## Appendix: Limits and scaling of the likelihood ratio for a decaying latched signal

### Model and decision rule

In latched readout, one spin state is mapped at time zero onto a metastable charge state 1, the other onto the stable charge state 0. The mapping is taken as free of error. The sensor current is $I(t)=m(t)+\xi(t)$, with $m=I_1$ or $I_0$ and Gaussian white noise, $\langle\xi(t)\xi(t')\rangle=S\,\delta(t-t')$. Thus $S$ is the two-sided spectral density per unit frequency. State 1 decays to 0 at rate $W$, and state 0 does not switch.

For two constant levels, the Gaussian weights $\exp[-\int(I-m)^2ds/2S]$ give the ratio

$$l(s)=\exp\left\{\frac{I_1-I_0}{S}\int_0^s\left[I(s')-\frac{I_1+I_0}{2}\right]ds'\right\}.$$

If the decay occurs at $s<t$, both hypotheses predict $I_0$ afterwards, so that the ratio stays at $l(s)$. Averaging over the decay-time density $We^{-Ws}$ and adding the survival term gives

$$L(t)=e^{-Wt}l(t)+W\int_0^t e^{-Ws}l(s)\,ds .$$

With equal priors, 1 is chosen if $L>1$. Let $E_0$ be the average over records of state 0. Records of state 1 have density $L$ relative to these, so the mean error is

$$\varepsilon=\tfrac12E_0[\min(1,L)] .$$

### Dimensional analysis

Define the information rate $\gamma=(I_1-I_0)^2/S$. Under state 0, $\lambda=\ln l$ is a Brownian motion with mean $-\gamma s/2$ and variance $\gamma s$. The error therefore depends on two pure numbers,

$$\tau=\gamma t,\qquad k=\frac{2W}{\gamma}=\frac{2WS}{(I_1-I_0)^2},$$

and $Wt=k\tau/2$. Current contrast, noise and decay rate enter the long-record error through $k$ alone.

### Slow decay at fixed record length

For $W=0$ the error is the probability that $\lambda(t)>0$ under state 0:

$$\varepsilon_0=\tfrac12\operatorname{erfc}\sqrt{\tau/8}.$$

Its limits are

$$\varepsilon_0=\tfrac12-\sqrt{\frac{\tau}{8\pi}}\left(1-\frac{\tau}{24}+\dots\right)\quad(\tau\to0),$$

$$\varepsilon_0=\sqrt{\frac{2}{\pi\tau}}\,e^{-\tau/8}\left(1-\frac4\tau+\dots\right)\quad(\tau\to\infty).$$

The value $\varepsilon_0=1/4$, halfway between guessing and certainty, is reached at $\tau=$ 1.82.

For the first correction in $W$, use $\partial L/\partial W=\int_0^t[l(s)-l(t)]ds$ at $W=0$. The event $l(t)=1$ has zero probability, hence

$$\left.\frac{\partial\varepsilon}{\partial W}\right|_0=\frac12\int_0^tE_0\big[\mathbf 1_{l(t)<1}\,(l(s)-l(t))\big]ds .$$

Weighting by $l(s)$ turns the average into one over records that decay at $s$. For these, $\lambda(t)$ has mean $\gamma(s-t/2)$ and variance $\gamma t$, so the first term is

$$p(s)=\tfrac12\operatorname{erfc}\left[(s-t/2)\sqrt{\gamma/2t}\right].$$

Since $p(s)+p(t-s)=1$, its integral is $t/2$. The second term gives $t\varepsilon_0$. Therefore, at fixed $\tau$,

$$\varepsilon=\varepsilon_0+\frac{Wt}{4}(1-2\varepsilon_0)+O(W^2t^2).$$

### Weak signal at fixed $Wt$

For $\gamma\to0$ at fixed $W$ and $t$, expand $l\simeq1+\lambda$ and integrate by parts:

$$L-1\simeq\int_0^te^{-Ws}\,d\lambda(s).$$

The filter becomes linear with an exponential weight. To leading order $L-1$ is Gaussian with zero mean and variance $\gamma(1-e^{-2Wt})/2W$. Because $E_0L=1$, one has $1-2\varepsilon=\tfrac12E_0|L-1|$, and

$$1-2\varepsilon\simeq\sqrt{\frac{1-e^{-2Wt}}{2\pi k}} .$$

For small $Wt$ this is $\sqrt{\tau/2\pi}\,(1-Wt/2+\dots)$, in agreement with the preceding section. For large $Wt$ it is $(2\pi k)^{-1/2}(1-\tfrac12e^{-2Wt}+\dots)$. The two leading forms meet at $Wt=1/2$.

### Long records: the decay floor

As $t\to\infty$, $L$ tends under state 0 to $L_\infty=W\int_0^\infty e^{-Ws}l(s)ds$. Reversing the order of the Brownian increments shows that $L_\infty$ has the stationary law of

$$dZ=W(1-Z)\,dt+\sqrt\gamma\,Z\,dB$$

in the Itô convention. Zero probability flux requires

$$W(1-z)f=\frac\gamma2\frac{d}{dz}(z^2f),\qquad f\propto z^{-k-2}e^{-k/z}.$$

Thus $g=k/L_\infty$ has the density $g^ke^{-g}/\Gamma(1+k)$. Now $1-2\varepsilon_\infty=E_0[\max(0,1-L_\infty)]$, which gives

$$1-2\varepsilon_\infty=\int_k^\infty\left(1-\frac kg\right)\frac{g^ke^{-g}}{\Gamma(1+k)}dg .$$

The integrand is the derivative of $-g^ke^{-g}/\Gamma(1+k)$, and so

$$\boxed{\varepsilon_\infty=\frac12\left[1-\frac{k^ke^{-k}}{\Gamma(1+k)}\right]}$$

With $\Lambda=\ln(1/k)+1-\gamma_E$ and Euler's constant $\gamma_E$, expansion of $\ln\Gamma(1+k)$ gives for $k\to0$

$$\varepsilon_\infty=\frac{k\Lambda}{2}-\frac{k^2\Lambda^2}{4}+\frac{\pi^2k^2}{24}+\dots$$

Stirling's series gives for $k\to\infty$

$$\varepsilon_\infty=\frac12-\frac{1}{2\sqrt{2\pi k}}\left(1-\frac{1}{12k}+\dots\right).$$

The leading term agrees with the weak-signal result. The crossover $\varepsilon_\infty=1/4$ lies at $k=$ 0.457.

### Approach to the floor

Write $L(t)=A+y$ with $y=e^{-Wt}l(t)$. Since $L_\infty\ge A$ and $\min(1,A+y)-\min(1,A)\le\min(1,y)\le y^q$ for $0<q\le1$,

$$0\le\varepsilon(t)-\varepsilon_\infty\le\tfrac12E_0[y^q]=\tfrac12\exp\left[-qWt-\tfrac12q(1-q)\gamma t\right].$$

The lower bound holds because an optimal test can ignore added data. The best exponent is $q=(1+k)/2$ for $k\le1$ and $q=1$ for $k\ge1$:

$$\varepsilon(t)-\varepsilon_\infty\le\begin{cases}\tfrac12e^{-(1+k)^2\gamma t/8},&k\le1,\\[2pt]\tfrac12e^{-Wt},&k\ge1.\end{cases}$$

### Comparison with a plain average

A plain average chooses 1 if $l(t)>1$. Its error is

$$\varepsilon_{\rm av}=\frac{\varepsilon_0}{2}(1+e^{-Wt})+\frac W2\int_0^te^{-Ws}p(s)\,ds .$$

It has the same first-order expansion in $W$ as the Bayesian error, so the two differ at order $(Wt)^2$ for fixed $\tau$. For $t\to\infty$ at fixed $W>0$, however, $\varepsilon_{\rm av}\to1/2$, because every decayed record is eventually assigned to 0.

A finite averaging time follows from minimising $\varepsilon_0+Wt/4$. Setting the derivative to zero gives $e^{-\tau/8}/\sqrt{2\pi\tau}=k/2$, or

$$\tau_*=4\,W_0\left(\frac{1}{2\pi k^2}\right),$$

where $W_0$ is the principal Lambert function. For $k\to0$, $\tau_*\simeq8\ln(1/k)$ and $\varepsilon_0(\tau_*)\simeq k$. Hence $\varepsilon_{\rm av}\simeq k\ln(1/k)$, and its ratio to $\varepsilon_\infty$ tends to 2.

A plain average stopped at $\tau_*$ has a larger error than the Bayesian test of a long record at every $k$ shown. The plot gives $\varepsilon_{\rm av}(\tau_*)$, from its full integral and with $\tau_*$ recomputed for each $k$, together with the floor $\varepsilon_\infty$. On the logarithmic scale the two curves move apart as $k$ falls, while towards large $k$ both flatten as they approach the guessing limit of 1/2.

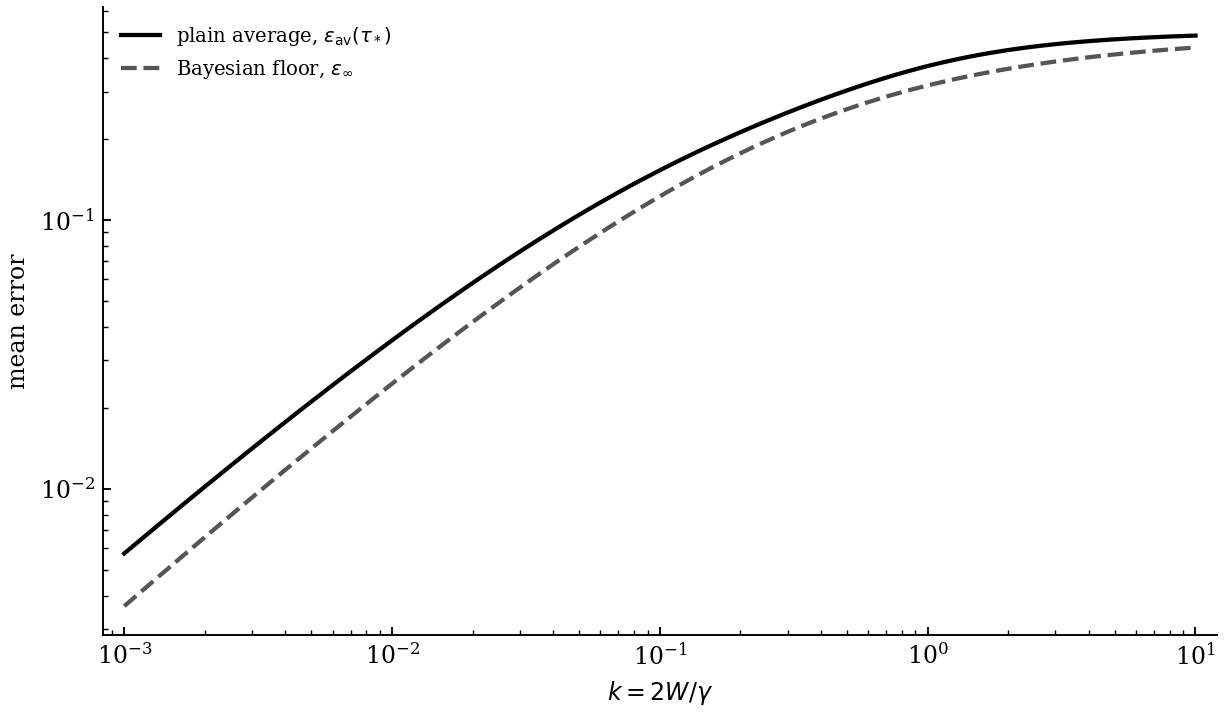

### Numbers for a model silicon MOS device

Assume a contrast $|I_1-I_0|=$ 150 pA and a noise density $S=$ 2 × 10⁻²⁶ A² s. Then $\gamma=$ 1.12 × 10⁶ s⁻¹. The table uses three assumed metastable lifetimes $1/W$; $t_*=\tau_*/\gamma$, and $\varepsilon_{\rm av}$ is evaluated at $t_*$ from its full integral.

| $1/W$ (µs) | $k$ | $\varepsilon_\infty$ | $t_*$ (µs) | $\varepsilon_{\rm av}(t_*)$ | $\varepsilon_{\rm av}/\varepsilon_\infty$ |
|---|---|---|---|---|---|
| 10 | 0.178 | 0.167 | 4.73 | 0.201 | 1.21 |
| 100 | 0.0178 | 0.0382 | 16.6 | 0.0537 | 1.41 |
| 1000 | 0.00178 | 0.00597 | 30.8 | 0.00923 | 1.55 |

For the longest lifetime, the bound guarantees that the Bayesian error exceeds its floor by at most one tenth of that floor after 47.7 µs. This is less than a tenth of the lifetime. At the same $S$ and lifetime, the crossover $\varepsilon_\infty=1/4$ would occur at a contrast of 9.36 pA. At fixed $k$, and hence at fixed floor, the required contrast scales as $\sqrt{SW}$.